# Hydrogen in a valve box after exhaust failure: the passive single-vent limit

A hydrogen valve box has lost its exhaust. A fitting leaks, and the louvre in the door is the one remaining path to the room. Light mixture leaves through the upper part of the louvre while room air enters through the lower part. The problems below turn this exchange into an equation for the steady hydrogen fraction, then use it to rate the louvre.

**Premises and conventions**

- The box gas is fully mixed. Its hydrogen mole fraction is $X$, which equals the volume fraction for ideal gases.
- Box and room have the same temperature, and one common pressure is used for densities and volume flows. The room air contains no hydrogen and is at rest.
- The vent is a vertical opening of height $H$ with the same free width $w$ at every level, so its free area is $A=wH$.
- The leak $G$ is a constant volume flow of pure hydrogen, stated at the common temperature and pressure. Its jet exerts no pressure on the vent.
- Both streams obey Bernoulli's law from gas at rest, with the same discharge coefficient $C_d$.
- The densities of hydrogen and air are $\rho_H$ and $\rho_a$, and $d=1-\rho_H/\rho_a$, so $0<d<1$.

## Problem 1: What drives the exchange?

Find the density of the box gas and the pressure difference across the vent as a function of height.

### Solution

The mixture density is the volume-weighted mean

$$\rho_m=X\rho_H+(1-X)\rho_a=\rho_a(1-dX).$$

In gas at rest, pressure falls with height $z$ at the rate $\rho g$. The difference $\Delta p=p_{\text{box}}-p_{\text{room}}$ therefore obeys

$$\frac{d\,\Delta p}{dz}=(\rho_a-\rho_m)g=\rho_a g\,dX ,$$

where $dX$ on the right is the product of $d$ and $X$. Let $z_n$ be the neutral height, at which the two pressures are equal. Integration from there gives

$$\Delta p(z)=\rho_a g\,d\,X\,(z-z_n).$$

Above $z_n$ the box pressure is higher and mixture flows out. Below $z_n$ the room pressure is higher and air flows in.

## Problem 2: How much gas passes each part of the vent?

Let the outflow occupy a height $h_o$ and the inflow a height $h_i$, with $h_o+h_i=H$. Find the two volume flows.

### Solution

Bernoulli's law gives the speed $\sqrt{2|\Delta p|/\rho}$, where $\rho$ is the density of the gas that is moving. At a distance $y$ from the neutral height, the outgoing mixture has speed

$$u_o=\sqrt{\frac{2g\,d\,X\,y}{1-dX}},$$

and the incoming air has speed

$$u_i=\sqrt{2g\,d\,X\,y}.$$

Each strip of height $dy$ carries the volume flow $C_d\,w\,u\,dy$. Since $\int_0^h\sqrt{y}\,dy=\tfrac23h^{3/2}$,

$$Q_o=\frac23C_dw\sqrt{\frac{2g\,d\,X}{1-dX}}\;h_o^{3/2},$$

$$Q_i=\frac23C_dw\sqrt{2g\,d\,X}\;h_i^{3/2}.$$

The outflow has the extra factor $1-dX$ under the root because the mixture is lighter than air: the same pressure difference gives it a higher speed.

## Problem 3: What does the steady state require?

Express both flows through the leak $G$ and the hydrogen fraction $X$.

### Solution

In the steady state, hydrogen leaves as fast as the leak supplies it. A volume flow $Q_o$ of mixture carries the hydrogen flow $XQ_o$, so

$$Q_o=\frac{G}{X}.$$

The same balance for air reads $(1-X)Q_o=Q_i$, hence

$$Q_i=\frac{(1-X)G}{X}.$$

The difference is $Q_o-Q_i=G$. The outflow exceeds the inflow by the volume of the leak, so the two flows cannot be set equal in the derivation.

## Problem 4: Where does the neutral height go?

Eliminate $h_o$ and $h_i$ to obtain one equation for $X$.

### Solution

Insert the flows of Problem 3 into the formulas of Problem 2 and solve for the heights:

$$h_o=\left(\frac{3G}{2C_dwX}\right)^{2/3}\left(\frac{1-dX}{2g\,d\,X}\right)^{1/3},$$

$$h_i=\left(\frac{3G(1-X)}{2C_dwX}\right)^{2/3}\left(\frac{1}{2g\,d\,X}\right)^{1/3}.$$

Their sum is $H$. Both contain $X^{-2/3}X^{-1/3}=X^{-1}$, and the numerical factors combine to

$$\left(\frac32\right)^{2/3}\left(\frac12\right)^{1/3}=\left(\frac98\right)^{1/3}.$$

Multiply the sum by $X/H$ and replace $w$ by $A/H$. With the abbreviations

$$S(X)=(1-dX)^{1/3}+(1-X)^{2/3},$$

$$B=\frac{G}{C_dA\sqrt{g\,d\,H}},$$

the result is

$$\boxed{X=\left(\frac98\right)^{1/3}S(X)\,B^{2/3}}$$

The number $B$ compares the leak with the buoyant flow scale of the vent. It is dimensionless, as $X$ and $S$ are.

The heights also locate the neutral level above the lower edge of the vent:

$$\frac{h_i}{H}=\frac{(1-X)^{2/3}}{S(X)}.$$

For $0<X<1$ we have $(1-X)^2<1-X<1-dX$. The cube root of this chain shows that the inflow term of $S$ is smaller than the outflow term. The neutral level therefore lies below mid-height.

## Problem 5: Is the answer unique, and is it a limit?

Show when the boxed equation has a solution with $0<X<1$. Find an explicit upper bound for it, and decide whether a box that starts free of hydrogen can exceed it.

### Solution

**Uniqueness.** Both terms of $S$ decrease as $X$ grows. The function

$$X-\left(\frac98\right)^{1/3}S(X)B^{2/3}$$

therefore increases strictly. It is negative at $X=0$, so it has one zero between 0 and 1 if it is positive at $X=1$, and none otherwise. Since $S(1)=(1-d)^{1/3}$, the condition is $G<G_{\text{full}}$ with

$$G_{\text{full}}=\frac23C_dA\sqrt{\frac{2g\,d\,H}{1-d}}.$$

This equals $Q_o$ of Problem 2 for $X=1$ and $h_o=H$: pure hydrogen then leaves through the whole vent and no air enters.

**Upper bound.** For $X>0$ the sum $S(X)$ is smaller than $S(0)=2$. Because $2(9/8)^{1/3}=9^{1/3}$,

$$X<(3B)^{2/3}.$$

This bound needs no iteration and errs towards a higher hydrogen fraction.

**Approach to the steady state.** Let the box have gas volume $V$, and let the vent flow follow the momentary value of $X$. The hydrogen balance is

$$V\frac{dX}{dt}=G-XQ_o(X).$$

At $X=0$ the right side is $G>0$. It can vanish below $X=1$ only in a steady state with inflow, because without inflow $Q_o=G$ and the right side is $G(1-X)>0$. For $G<G_{\text{full}}$ there is one such state, the root of the boxed equation. The right side thus stays positive up to this root. The hydrogen fraction rises towards the root and does not pass it, which makes the steady value a limit for the whole time after the failure.

## Problem 6: Which leak does a given ceiling allow?

A site sets a ceiling $X_*$ for the hydrogen fraction. Find the largest leak that respects it.

### Solution

The boxed equation is implicit in $X$ but explicit in $G$. Solving it for the leak gives

$$G_*=\frac{2\sqrt2}{3}\,C_dA\sqrt{g\,d\,H}\left[\frac{X_*}{S(X_*)}\right]^{3/2}.$$

The bracket increases with $X_*$, so every smaller leak gives a fraction below the ceiling. Two design rules follow:

- At fixed $X_*$, the allowed leak is proportional to $C_d$. An error in the discharge coefficient passes into $G_*$ with the same relative size.
- At fixed $X_*$, the allowed leak is proportional to $A\sqrt H=wH^{3/2}$. Doubling the width doubles it, while doubling the height multiplies it by $2\sqrt2$.

## Problem 7: The valve box with a door louvre

The exhaust of a hydrogen valve box has failed and its damper is shut. The duct and all other gaps carry no flow. The door louvre has a free width of 10 cm at every level and a height of 20 cm. A fitting leaks 30 cm³/s of hydrogen. The discharge coefficient is assumed to be 0.6, and the air is assumed to consist of nitrogen with an oxygen mole fraction of 0.21. Take $g$ as 9.81 m/s².

1. Which hydrogen fraction does the box approach?
2. Does the louvre hold a site ceiling of 1 %?
3. If it doesn't, how much wider or taller must it be?

### Solution

**Density number.** At equal temperature and pressure, ideal-gas densities are in the ratio of the molecular masses. These are 2.016 amu for hydrogen, 28.014 amu for nitrogen and 31.998 amu for oxygen. The mean for the model air is 28.85 amu, which gives $d$ = 0.930.

**Hydrogen fraction.** The free area is 200 cm², and $B$ = 0.00185. The explicit bound of Problem 5 gives

$X<$ 3.14 %.

To refine it, insert this value in $S(X)$, compute a new $X$ from the boxed equation, and repeat until the value settles. The root is

$X$ = 3.09 %.

The bound lies 1.5 % above the root in relative terms. The leak is also below $G_{\text{full}}$ = 5.78 × 10⁴ cm³/s, so the root exists and is unique.

**Check by flows.** The neutral level lies 9.94 cm above the lower edge of the louvre, below mid-height as Problem 4 requires. Integrating the speeds of Problem 2 over the two parts of the opening gives these flows:

| Stream | Volume flow in cm³/s |
|---|---|
| Mixture leaving | 971.6 |
| Air entering | 941.6 |
| Hydrogen in the leaving mixture | 30 |

The last row reproduces the leak, so the hydrogen balance closes.

**Ceiling.** The formula of Problem 6 allows a leak of

$G_*$ = 5.44 cm³/s.

The actual leak is larger by the factor $k=G/G_*$ = 5.51. The louvre doesn't hold the ceiling.

**New louvre.** The product $wH^{3/2}$ must grow by the factor $k$, with $C_d$ kept at its assumed value. There are two direct ways to do this:

| Change | New free width in cm | New height in cm | New free area in cm² |
|---|---|---|---|
| Wider, same height | 55.1 | 20 | 1100 |
| Taller, same width | 10 | 62.4 | 624 |

The wider louvre needs $k$ times the original area, the taller one $k^{2/3}$ times. Since $k>1$, the taller louvre reaches the ceiling with less free area. Height adds area and also increases the pressure difference that drives the exchange.

Widening the louvre is compared with making it taller at equal free area in the figure, which shows the steady hydrogen fraction for the leak of 30 cm³/s and $C_d$ = 0.6. The height stays at 20 cm on the first curve and the width at 10 cm on the second. Both curves start from the original louvre, but the taller one falls faster and meets the ceiling of 1 % at a smaller area.

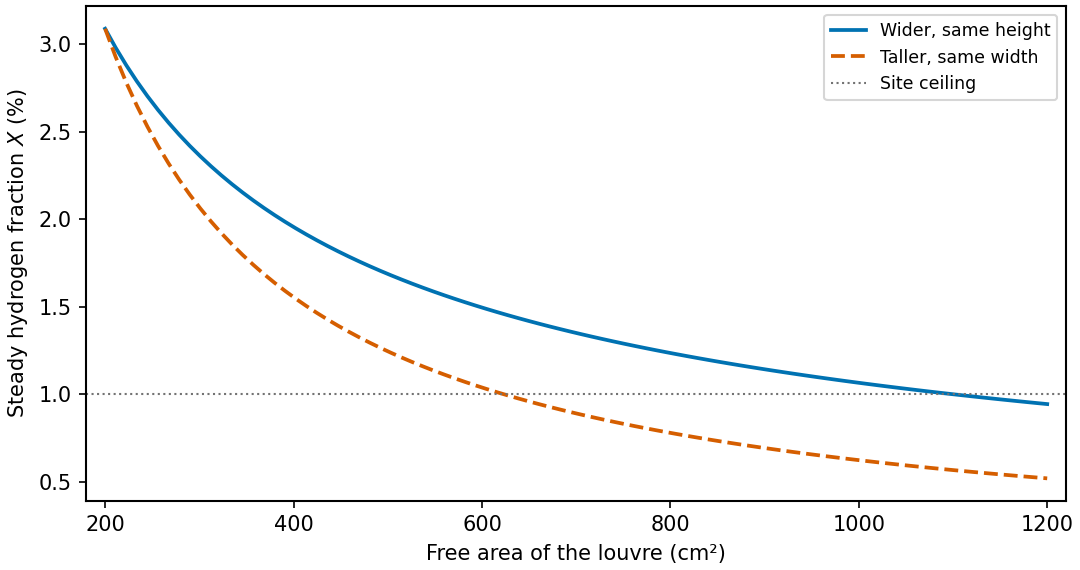

These figures belong to the model box with its assumed discharge coefficient and air composition. They rest on full mixing, equal temperatures, still room air and a single open vent.